\section*{Gradual-channel current with a power-law mobility}

\subsection*{Problem}

An n-channel thin-film transistor has channel length $L$, channel width $W$, threshold voltage $V_T$ and a gate insulator of capacitance $C_i$ per unit area. Where the channel potential is $V$, the electron mobility is $K(V_G-V_T-V)^g$. Derive the drain current below and beyond pinch-off, the potential along the channel and the small-signal conductances. Show that $g=0$ gives the square law, and find the leading correction to the gradual-channel charge. Evaluate the results for a model of a hydrogenated amorphous silicon switch on silicon nitride.

\subsection*{Conventions and premises}

The coordinate $x$ runs from the source at $x=0$ to the drain at $x=L$. The coordinate $y$ is normal to the interface: the gate lies at $y=-t_i$, the insulator fills $-t_i<y<0$, and the semiconductor lies at $y>0$. The gate voltage $V_G$, the drain voltage $V_D$ and the channel potential $V(x)$ are measured from the source. The drain current $I_D$ is positive when conventional current enters at the drain. The symbol $Q$ denotes the magnitude of the induced electron charge per unit area, so the electrons carry the charge $-Q$. The local overdrive $U$ and its values at the source and the drain are
\begin{equation}\label{eq:U}
U(x)=V_G-V_T-V(x),\qquad U_S=V_G-V_T,\qquad U_D=U_S-V_D .
\end{equation}
We take $U_S>0$ and $V_D\ge 0$ and adopt five premises.

\begin{description}
\item[P1. Device.] The transistor is uniform across its width and is in a steady state at uniform temperature. The insulator has a constant permittivity $\varepsilon_i$, holds no charge in its volume and passes no current. No electrons are generated or lost in the channel. No voltage falls across the contacts, so $V(0)=0$ and $V(L)=V_D$.

\item[P2. Charge sheet.] All induced electrons, mobile or trapped, lie in a sheet at $y=0$ whose electrostatic potential is $V(x)$. The interface also carries a fixed, uniform charge $Q_f$ per unit area. The normal field on the semiconductor side of the sheet is zero. On the same potential scale the gate is at $V_G-\Phi$, where the constant $\Phi$ accounts for the difference of work functions.

\item[P3. Gradual channel.] In Laplace's equation for the potential $\varphi$ in the insulator, $\partial^2\varphi/\partial x^2$ is dropped against $\partial^2\varphi/\partial y^2$.

\item[P4. Transport.] The current is a drift current; diffusion is left out. The mobility, averaged over all electrons of the sheet, is
\begin{equation}\label{eq:mu}
\mu(U)=K\,U^{g}=\mu_0\left(\frac{U}{V_0}\right)^{g},\qquad U>0 .
\end{equation}
The constants $K>0$ and $g\ge 0$ do not depend on position or on the lateral field. The second form defines $\mu_0$ as the mobility at a reference overdrive $V_0$, so that $K=\mu_0/V_0^{\,g}$ has the unit $\mathrm{m^2\,V^{-(g+1)}\,s^{-1}}$.

\item[P5. Pinch-off.] If $V_D>U_S$, the electron sheet ends at the point where $U=0$, and P2 to P4 apply up to that point. The remaining voltage $V_D-U_S$ falls across a depleted zone next to the drain, which passes on the current that reaches it. The length of this zone is set to zero in comparison with $L$.
\end{description}

\subsection*{Step 1. The induced charge}

By P1 and P3 the potential in the insulator obeys $\partial^2\varphi/\partial y^2=0$, so at each $x$ it is linear in $y$. Introduce $\zeta=1+y/t_i$, which is 0 at the gate and 1 at the channel. The linear function that takes the boundary values of P2 is
\begin{equation}\label{eq:phi0}
\varphi_0(x,y)=V(x)\,\zeta+(V_G-\Phi)(1-\zeta),
\end{equation}
and its normal field is
\begin{equation}\label{eq:Ey}
E_y=-\frac{\partial\varphi_0}{\partial y}=\frac{V_G-\Phi-V(x)}{t_i}.
\end{equation}
Apply Gauss's law to a thin box that encloses unit area of the interface. No flux leaves through the face in the semiconductor, the outward flux of the displacement through the face in the insulator is $-\varepsilon_iE_y$, and the enclosed charge is $Q_f-Q$. Hence
\begin{equation}\label{eq:gauss}
Q=\varepsilon_iE_y+Q_f .
\end{equation}
With $C_i=\varepsilon_i/t_i$, the constant terms combine into the threshold voltage $V_T=\Phi-Q_f/C_i$, and Eqs.~\eqref{eq:Ey} and \eqref{eq:gauss} give
\begin{equation}\label{eq:Q}
Q(x)=C_i\,[V_G-V_T-V(x)]=C_i\,U(x).
\end{equation}
Since $Q$ is a magnitude, this relation applies where $U\ge0$.

\subsection*{Step 2. The local current}

Let the sheet consist of groups of electrons with charge magnitudes $Q_j$ per unit area and mobilities $\mu_j$, where $\mu_j=0$ for trapped electrons. The average meant in P4 is $\mu=\sum_j\mu_jQ_j/Q$. It is therefore the whole charge of Eq.~\eqref{eq:Q} that multiplies $\mu$ in the current.

The lateral field is $E_x=-dV/dx$. Electrons drift against the field, so their mean velocity along $x$ is $v=-\mu E_x=\mu\,dV/dx$. The conventional current in the $+x$ direction is $-WQv$. The drain current is counted in the opposite direction, which gives
\begin{equation}\label{eq:drift}
I_D=W\,\mu\,Q\,\frac{dV}{dx}.
\end{equation}
By P1 no charge accumulates and none leaves the channel between the contacts. The continuity equation then makes $I_D$ independent of $x$. Inserting Eqs.~\eqref{eq:mu} and \eqref{eq:Q} yields
\begin{equation}\label{eq:ode}
I_D=WKC_i\,(V_G-V_T-V)^{g+1}\,\frac{dV}{dx}.
\end{equation}
In the exponent $g+1$, the part $g$ comes from the mobility and the part 1 from the charge. Equation~\eqref{eq:ode} is of first order and contains the unknown constant $I_D$, so the two boundary values of P1 determine both $V(x)$ and $I_D$.

\subsection*{Step 3. Integration below pinch-off}

We seek a solution with $U>0$ along the whole channel. The coefficient of $dV/dx$ in Eq.~\eqref{eq:ode} is then positive, so $dV/dx$ has the sign of $I_D$ at every point. The potential therefore runs monotonically from 0 to $V_D$, and $U$ from $U_S$ to $U_D$. Such a solution requires $U_D>0$, that is, $V_D<V_G-V_T$.

Integrate Eq.~\eqref{eq:ode} from $x=0$ to $x=L$. The left side gives $I_DL$ because the current is constant. On the right side the substitution rule replaces $(dV/dx)\,dx$ by $dV$, so the shape of $V(x)$ need not be known:
\begin{equation}\label{eq:int}
I_DL=WKC_i\int_0^{V_D}(V_G-V_T-V)^{g+1}\,dV .
\end{equation}
Change the variable to $U$. Then $dV=-dU$, the lower limit becomes $U_S$ and the upper limit becomes $U_D$. The minus sign is absorbed by exchanging the limits:
\begin{equation}\label{eq:intU}
I_DL=WKC_i\int_{U_D}^{U_S}U^{g+1}\,dU
=WKC_i\,\frac{U_S^{\,g+2}-U_D^{\,g+2}}{g+2}.
\end{equation}
Dividing by $L$ and restoring the terminal voltages gives the current below pinch-off,
\begin{equation}\label{eq:ID}
\boxed{I_D=\frac{W}{L}\,\frac{KC_i}{g+2}\left[(V_G-V_T)^{g+2}-(V_G-V_T-V_D)^{g+2}\right]}
\end{equation}
for $0\le V_D<V_G-V_T$.

\subsection*{Step 4. Potential and field along the channel}

Stopping the same integration at an interior point $x$ gives
\begin{equation}\label{eq:partial}
I_D\,x=\frac{WKC_i}{g+2}\left[U_S^{\,g+2}-U(x)^{g+2}\right].
\end{equation}
Thus $U^{g+2}$ is a linear function of $x$. Put $r=U_D/U_S$, insert $I_D$ from Eq.~\eqref{eq:intU} and solve for $U$:
\begin{equation}\label{eq:profile}
U(x)=U_S\left[1-\left(1-r^{g+2}\right)\frac{x}{L}\right]^{1/(g+2)},\qquad V(x)=U_S-U(x).
\end{equation}
For $0<r\le1$ the bracket lies between $r^{g+2}$ and 1. Hence $U$ is positive along the whole channel, as Step 3 required, and $V$ takes the values 0 and $V_D$ at the two ends. Differentiation gives the magnitude of the lateral field,
\begin{equation}\label{eq:field}
\frac{dV}{dx}=\frac{U_S\left(1-r^{g+2}\right)}{(g+2)L}
\left[1-\left(1-r^{g+2}\right)\frac{x}{L}\right]^{-(g+1)/(g+2)} .
\end{equation}
For $V_D>0$ the field rises from source to drain by the factor $r^{-(g+1)}$. This compensates the fall of the sheet conductance $\mu Q=KC_iU^{g+1}$ by the factor $r^{g+1}$ and keeps the current constant. Because its slope increases, $V(x)$ is convex, and the potential at mid-channel is less than $V_D/2$.

\subsection*{Step 5. Pinch-off and saturation}

As $V_D$ approaches $U_S$, the charge $C_iU_D$ at the drain end tends to zero, and so does the second term of Eq.~\eqref{eq:ID}. The current tends to
\begin{equation}\label{eq:sat}
\boxed{I_{\mathrm{sat}}=\frac{W}{L}\,\frac{KC_i}{g+2}\,(V_G-V_T)^{g+2}}
\end{equation}
and the profile to
\begin{equation}\label{eq:satprofile}
U(x)=U_S\left(1-\frac{x}{L}\right)^{1/(g+2)} .
\end{equation}
The field \eqref{eq:field} now diverges at the drain as $(1-x/L)^{-(g+1)/(g+2)}$, while the sheet conductance vanishes as the reciprocal of this power. Their product, and with it the current, remains finite. The exponent $(g+1)/(g+2)$ is less than 1, so the integral of the field converges, and it equals $U_S$. Equation~\eqref{eq:ID} thus extends by continuity to $V_D=V_G-V_T$.

For $V_D>U_S$, Eq.~\eqref{eq:Q} would give a negative $Q$ at the drain, so Eq.~\eqref{eq:ID} cannot be continued and P5 takes over. Let the depleted zone have the length $\Delta L$. The electron sheet occupies $0\le x\le L-\Delta L$, and its potential runs from 0 to $U_S$. Integrating Eq.~\eqref{eq:ode} over this interval gives
\begin{equation}
I_D\,(L-\Delta L)=WKC_i\int_0^{U_S}(U_S-V)^{g+1}\,dV=\frac{WKC_i}{g+2}\,U_S^{\,g+2}.
\end{equation}
With $\Delta L$ set to zero by P5, the current is $I_{\mathrm{sat}}$ for every $V_D\ge V_G-V_T$. In other words, the second term of Eq.~\eqref{eq:ID} is zero beyond pinch-off. If the definition of $r$ is extended accordingly, one formula covers both regimes:
\begin{equation}\label{eq:both}
I_D=I_{\mathrm{sat}}\left(1-r^{g+2}\right),\qquad
r=\max\left(1-\frac{V_D}{U_S},\,0\right).
\end{equation}
It holds for $U_S>0$ and $V_D\ge0$, under P1 to P4 up to pinch-off and under P1 to P5 beyond it. At fixed $g$, the output curves for all gate voltages coincide when $I_D/I_{\mathrm{sat}}$ is plotted against $V_D/U_S$.

\subsection*{Step 6. The square law}

For $g=0$ the mobility is the constant $K=\mu_0$. Since $U_S^2-(U_S-V_D)^2=2U_SV_D-V_D^2$, Eqs.~\eqref{eq:ID} and \eqref{eq:sat} become
\begin{equation}\label{eq:square}
I_D=\frac{W}{L}\,\mu_0C_i\times
\begin{cases}
(V_G-V_T)V_D-\tfrac12V_D^2, & V_D\le V_G-V_T,\\[2pt]
\tfrac12(V_G-V_T)^2, & V_D\ge V_G-V_T,
\end{cases}
\end{equation}
which is the square law.

To isolate the effect of a positive $g$, compare the transistor with one whose mobility has everywhere the source value $\mu_S=KU_S^{\,g}$. By Eq.~\eqref{eq:square} the comparison device carries
\begin{equation}\label{eq:Isq}
I_{\mathrm{sq}}=\frac{W}{L}\,\mu_SC_i\,\frac{U_S^2}{2}\left(1-r^2\right).
\end{equation}
Dividing Eq.~\eqref{eq:both} by this current gives, for $V_D>0$,
\begin{equation}\label{eq:ratio}
\frac{I_D}{I_{\mathrm{sq}}}=\frac{2}{g+2}\,\frac{1-r^{g+2}}{1-r^2}.
\end{equation}
By l'H\^opital's rule the ratio tends to 1 as $r\to1$, that is, as $V_D\to0$. In saturation it equals $2/(g+2)$. For $g>0$ and $V_D>0$ it is less than 1, because the integrand $KU^{g+1}=\mu(U)\,U$ of Eq.~\eqref{eq:intU} is smaller than $\mu_SU$ for $0<U<U_S$.

\subsection*{Step 7. Small-signal conductances}

The drain voltage enters Eq.~\eqref{eq:ID} through $U_D$, and the gate voltage through both $U_S$ and $U_D$. Below pinch-off the output conductance and the transconductance are therefore
\begin{align}
G_d&=\frac{\partial I_D}{\partial V_D}=\frac{W}{L}KC_i\,U_D^{\,g+1},\label{eq:Gd}\\
G_m&=\frac{\partial I_D}{\partial V_G}=\frac{W}{L}KC_i\left(U_S^{\,g+1}-U_D^{\,g+1}\right).\label{eq:Gm}
\end{align}
At pinch-off $G_d$ reaches zero, so the output curve joins its saturated branch with a continuous slope. The sum of the two conductances does not depend on $V_D$:
\begin{equation}\label{eq:G0}
G_d+G_m=G_0,\qquad G_0=\frac{W}{L}KC_i\,U_S^{\,g+1}=\frac{W}{L}\,\mu_SC_iU_S .
\end{equation}
Hence $G_0$ is both the output conductance at $V_D=0$ and the transconductance in saturation, and $I_{\mathrm{sat}}=G_0U_S/(g+2)$.

A Taylor expansion of Eq.~\eqref{eq:ID} in $V_D/U_S$ gives
\begin{equation}\label{eq:linear}
I_D=G_0V_D\left[1-\frac{g+1}{2}\,\frac{V_D}{U_S}+O\!\left(\frac{V_D^2}{U_S^2}\right)\right].
\end{equation}
For $V_D\ll U_S$ the closed switch is thus a resistor $R_{\mathrm{on}}=1/G_0$, proportional to $(V_G-V_T)^{-(g+1)}$. Define the field-effect mobility $\mu_{\mathrm{FE}}$ as the limit of $LG_m/(WC_iV_D)$ for $V_D\to0$. In this limit $U_S^{\,g+1}-U_D^{\,g+1}$ is $(g+1)U_S^{\,g}V_D$ to first order, so
\begin{equation}\label{eq:muFE}
\mu_{\mathrm{FE}}=(g+1)\,\mu_S .
\end{equation}
The factor $g+1$ appears because the gate raises the mobility together with the charge.

By Eq.~\eqref{eq:sat}, $I_{\mathrm{sat}}^{1/(g+2)}$ is linear in $V_G$ and extrapolates to zero at $V_T$. The square root of the current is instead proportional to $U_S^{(g+2)/2}$, and its value divided by its slope is $2U_S/(g+2)$. Its tangent at the gate voltage $V_G$ therefore meets the voltage axis at
\begin{equation}\label{eq:Vapp}
V_T^{*}=V_G-\frac{2U_S}{g+2}=V_T+\frac{g}{g+2}\,U_S ,
\end{equation}
which lies above $V_T$ for $g>0$.

\subsection*{Step 8. The leading correction to the gradual-channel charge}

Keep P2, and restore the term dropped in P3 by one iteration. Write $\varphi=\varphi_0+\varphi_1$, evaluate the dropped term with Eq.~\eqref{eq:phi0}, and denote derivatives with respect to $x$ by primes. Laplace's equation then requires $\partial^2\varphi_1/\partial y^2=-V''\zeta$, with $\varphi_1=0$ at $\zeta=0$ and $\zeta=1$. Two integrations give
\begin{equation}
\varphi_1=\frac{t_i^2V''}{6}\left(\zeta-\zeta^3\right).
\end{equation}
At the channel this adds $-\partial\varphi_1/\partial y=t_iV''/3$ to $E_y$. By Eq.~\eqref{eq:gauss} it adds $\delta Q=C_it_i^2V''/3$ to the charge.

Since $U^{g+2}$ is linear in $x$, its second derivative vanishes, which gives $(g+1)U'^2+UU''=0$. With $V'=-U'$ and $V''=-U''$ this reads $V''=(g+1)V'^2/U$. The relative correction to the charge is therefore
\begin{equation}\label{eq:eta}
\eta=\frac{\delta Q}{Q}=\frac{g+1}{3}\left(\frac{t_iV'}{U}\right)^2 .
\end{equation}
The condition $\eta\ll1$ thus compares the lateral field $V'$ with the normal field $U/t_i$ that induces the electrons. Toward the drain $V'$ rises and $U$ falls, so $\eta$ is largest at $x=L$. Below pinch-off, Eqs.~\eqref{eq:profile} and \eqref{eq:field} give there
\begin{equation}\label{eq:etaD}
\eta_D=\frac{g+1}{3(g+2)^2}\left(\frac{t_i}{L}\right)^2\left(r^{-(g+2)}-1\right)^2 .
\end{equation}
At pinch-off, Eq.~\eqref{eq:satprofile} gives $V'/U=1/[(g+2)(L-x)]$. The correction then stays below a chosen tolerance $\eta_0$ at points whose distance from the drain exceeds
\begin{equation}\label{eq:ell}
\ell=\frac{t_i}{g+2}\sqrt{\frac{g+1}{3\eta_0}} .
\end{equation}
This length is proportional to the insulator thickness and does not depend on $L$ or on the gate voltage.

\subsection*{Step 9. Numerical illustration}

Consider a model of a hydrogenated amorphous silicon switch on silicon nitride with $g=0.2$, $W=40$~$\mu$m, $L=10$~$\mu$m and $t_i=300$~nm, driven at $V_G=20$~V. We assume a relative permittivity of 7 for the nitride, a threshold voltage $V_T=2$~V and a mobility $\mu_0=0.5$~cm$^2$/(V\,s) at the reference overdrive $V_0=10$~V. These three are assumed parameters, and the results below are those of the model.

The insulator capacitance is $C_i=20.7$~nF/cm$^2$ and the overdrive at the source is $U_S=18.0$~V. Equation~\eqref{eq:mu} gives the source mobility $\mu_S=0.562$~cm$^2$/(V\,s). From Eq.~\eqref{eq:G0}, $G_0=0.837$~$\mu$S, so the on-resistance is $R_{\mathrm{on}}=1.20$~M$\Omega$. The channel pinches off at $V_D=U_S$, where Eq.~\eqref{eq:sat} gives
\begin{equation}
I_{\mathrm{sat}}=6.84\ \mu\mathrm{A}.
\end{equation}
Equations~\eqref{eq:both} and \eqref{eq:Isq} give the output curve and its constant-mobility counterpart:

\begin{center}
\begin{tabular}{ccccc}
\hline
$V_D$ (V) & $r$ & $I_D$ ($\mu$A) & $I_{\mathrm{sq}}$ ($\mu$A) & $I_D/I_{\mathrm{sq}}$\\
\hline
1 & 0.944 & 0.809 & 0.813 & 0.994\\
5 & 0.722 & 3.50 & 3.60 & 0.972\\
10 & 0.444 & 5.69 & 6.04 & 0.943\\
18 & 0 & 6.84 & 7.53 & 0.909\\
25 & 0 & 6.84 & 7.53 & 0.909\\
\hline
\end{tabular}
\end{center}

The last two rows show the saturation ratio $2/(g+2)$ of Eq.~\eqref{eq:ratio}. At this gate voltage the field-effect mobility \eqref{eq:muFE} is 0.675~cm$^2$/(V\,s), and the square-root tangent \eqref{eq:Vapp} meets the axis at $V_T^{*}=3.64$~V, above the model's threshold of 2~V.

Step 6 compared the current $I_D$ with the current $I_{\mathrm{sq}}$ of a device that has the source mobility everywhere, and the figure plots both against $V_D$ for this model, with $g=0.2$ and $V_T=2$~V, at $V_G=20$~V and $V_G=15$~V. At each gate voltage the two curves leave the origin with the same slope $G_0$ and then separate, because the power-law mobility falls toward the drain. Both level off with a continuous slope at $V_D=V_G-V_T$, beyond which their ratio is $2/(g+2)=0.909$ at either gate voltage.

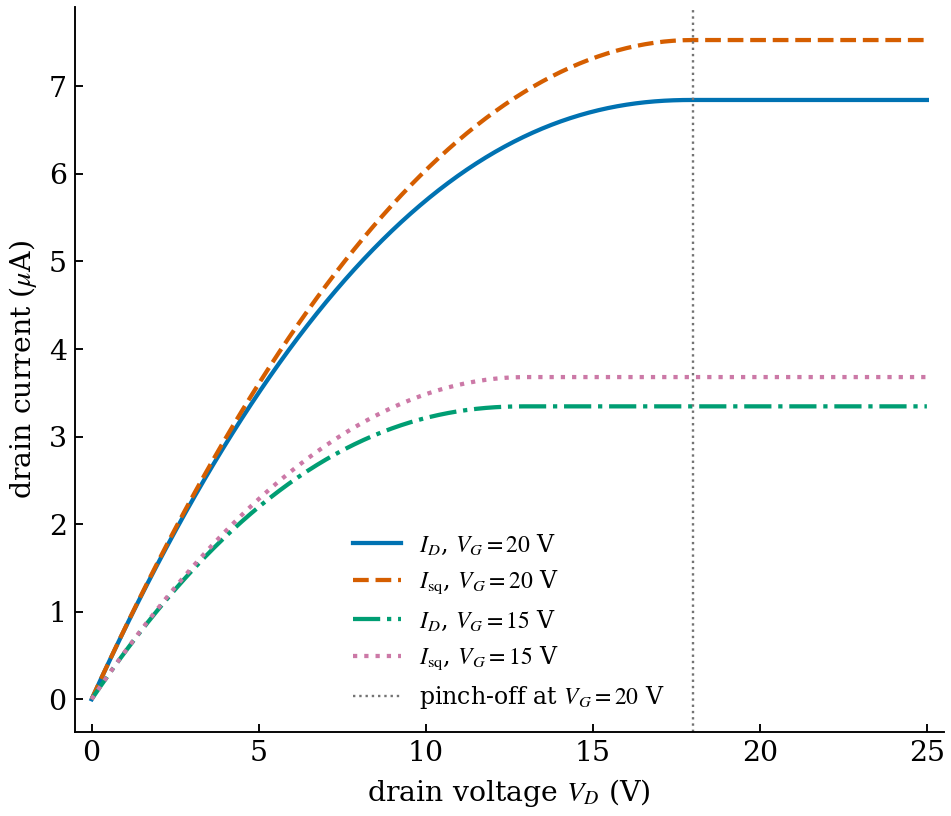

At $V_D=10$~V, Eq.~\eqref{eq:profile} puts the mid-channel potential at 3.90~V, less than $V_D/2$. The lateral field \eqref{eq:field} rises from 0.681~V/$\mu$m at the source to 1.80~V/$\mu$m at the drain. At the drain end the charge is 165~nC/cm$^2$ and the mobility is 0.478~cm$^2$/(V\,s). The local expression \eqref{eq:drift} then gives 5.69~$\mu$A, in agreement with the table.

At the same bias the largest relative correction to the charge, Eq.~\eqref{eq:etaD}, is $\eta_D=0.18$\,\%. At pinch-off, with a tolerance $\eta_0=1$\,\%, Eq.~\eqref{eq:ell} gives $\ell=0.86$~$\mu$m, so the correction stays below the tolerance over the first 91\,\% of the channel length.